# A straight line on log–log axes gives a power, and here the power is ½

You took the straight left-hand part of the blue curve to mean that $\alpha$ is proportional to $T_N-T$, and concluded that warming the crystal from 300 K to 305 K would halve $\alpha$. The straightness is real, but both axes are logarithmic, so it tells you only that $\alpha$ follows some power of the distance below the Néel temperature $T_N$. The slope tells you which power.

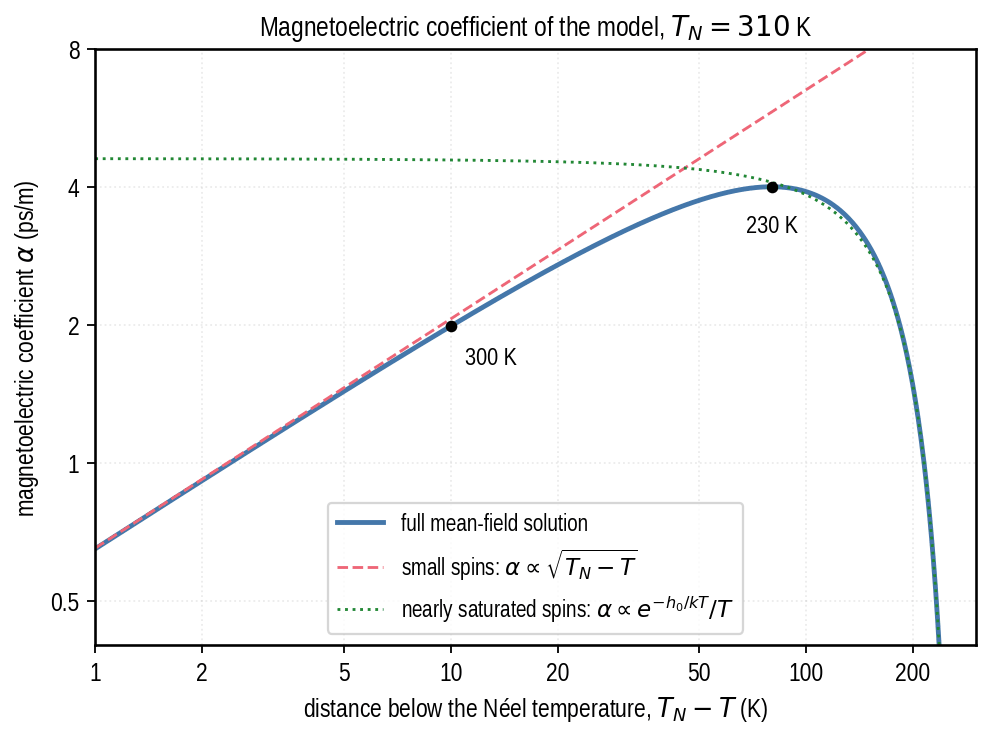

Find where the blue curve crosses the horizontal gridline $\alpha=1$ ps/m, and read the distance below. Do the same at $\alpha=2$ ps/m. Proportionality would make the second distance twice the first, but it is about four times as large. Doubling $\alpha$ costs a factor of four in distance, so

$$\alpha\propto (T_N-T)^{1/2}.$$

Count factors like this rather than judging the angle by eye: a doubling takes up more length on the vertical axis than on the horizontal one.

For your case, the distance shrinks from 10 K to 5 K, and $\alpha$ falls from 2.0 to $2.0\times\sqrt{5/10}\approx1.4$ ps/m. Check that against the blue curve above the 5 K tick. You lose about 30%, not half.

## Where the square root comes from

The curve is a mean-field model of chromia, an antiferromagnet with up and down spins that cancel. Here $\alpha$ measures how much magnetization an electric field produces. The field makes the two sets of spins slightly unequal, and two factors control the result:

- **The ordered spin $s$ on each set.** Without order, there is no linear effect. In mean-field theory, $s$ grows as $\sqrt{T_N-T}$ just below $T_N$.
- **The ease with which a net moment can be induced.** In an antiferromagnet this stays finite at $T_N$, because the quantity that becomes soft there is the alternating up–down pattern, not the net moment.

So $\alpha$ inherits the square root from $s$, and goes smoothly to zero at the transition instead of diverging.

The rule has a limited range. Use it to jump from the 300 K dot to the 230 K dot, eight times farther from $T_N$, and it predicts $2.0\times\sqrt8\approx5.7$ ps/m. Compare that with the height of the dot. By then the spins are no longer small: $s$ grows more slowly than the square root, and nearly aligned spins respond less. Farther right, which means colder, the second effect wins and $\alpha$ collapses. For estimates good to about 5%, stay within 10 K of $T_N$, where the blue and dashed curves nearly coincide.

## Use it on another film

Suppose a film has $T_N=307$ K instead of 310 K, and is otherwise the same. At 300 K it sits only 7 K below its transition, so

$$\alpha\approx2.0\times\sqrt{7/10}\approx1.7\ \text{ps/m}.$$

Now let both films warm by 4 K. What fraction of its 300 K value does each keep? Only the ratio of distances matters:

- original film: $\sqrt{6/10}\approx0.77$
- new film: $\sqrt{3/7}\approx0.65$

A 3 K difference in $T_N$ has made the second film noticeably more sensitive to the same warming.

One caution before you apply this to a real sample: the power ½ belongs to mean-field theory. Close to $T_N$, fluctuations change it; for a three-dimensional magnet with one easy axis, theory gives the ordered spin a power of about 0.33. Halving the distance would then leave about 80% of $\alpha$ rather than 71%. With measured data, do what you did here: plot against $T_N-T$ on log–log axes, and take the power from the slope.